# Where the two slope formulas hand over

Fresh result: the slope $m = d\ln J/d\ln V$ of the current $J$ against applied voltage $V$, for a model polymer diode that carries only holes. The film is 200 nm thick, with typical values, constant mobility and no traps. Its unlike contacts give a built-in voltage of 1 V opposing the holes.

I have two formulas to choose from. The barrier formula lets holes diffuse over a barrier and ignores how the current reshapes the field. The Airy formula includes that, but assumes that the field at the exit pulls holes out. The black dots need neither shortcut, but each takes a numerical solution.

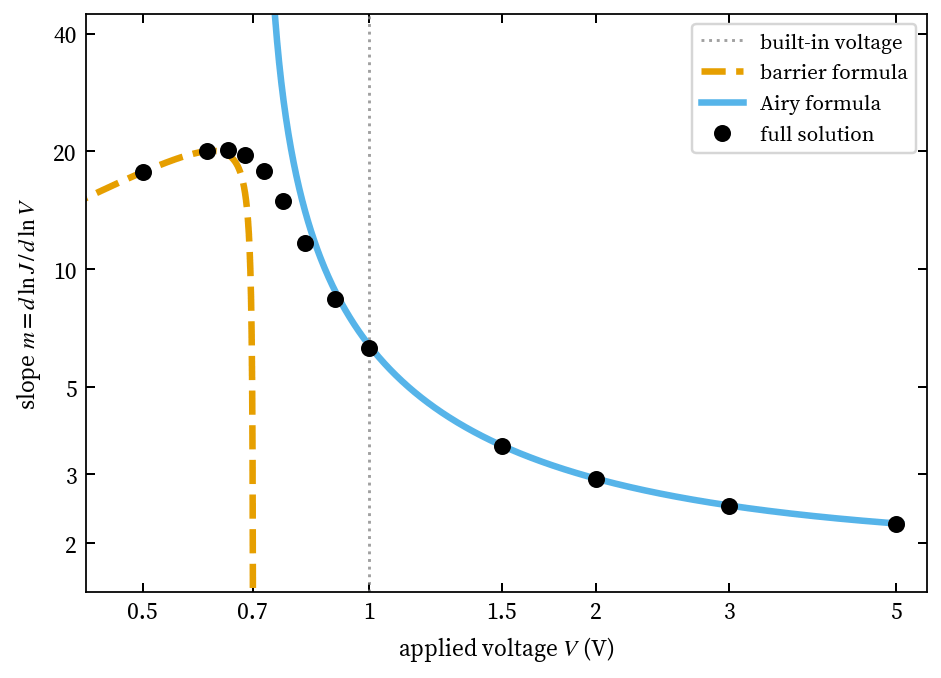

I expected the change of regime at the dotted line. But the blue curve already runs through the dot there, and the orange one has plunged well to the left. What moved the handover?

Perhaps the holes that spill in from the injecting contact. With no current, their diffusion is balanced by a field of size $2V_t/(x+a)$, where $x$ is the distance from the contact, $V_t = 0.02585$ V is the thermal voltage at 300 K, and $a = 0.926$ nm is the distance in which the hole density falls to a quarter. Summed over the thickness $L$, this takes up

$$2V_t\ln\frac{L+a}{a} = 0.0517 \times \ln\frac{200.926}{0.926} \approx 0.28\ \text{V}.$$

So the applied voltage has to remove only $1 - 0.28 = 0.72$ V of barrier.

I put a pencil mark at 0.72 V on the axis. It lands in the narrow gap between the orange plunge and the blue wall, so the spilled holes account for the shift.

My choice for this diode:

- **Up to the top of the hump:** barrier formula.
- **From the dotted line upwards:** Airy formula.
- **On the descent between them:** full solution. Around my pencil mark the dots follow neither curve.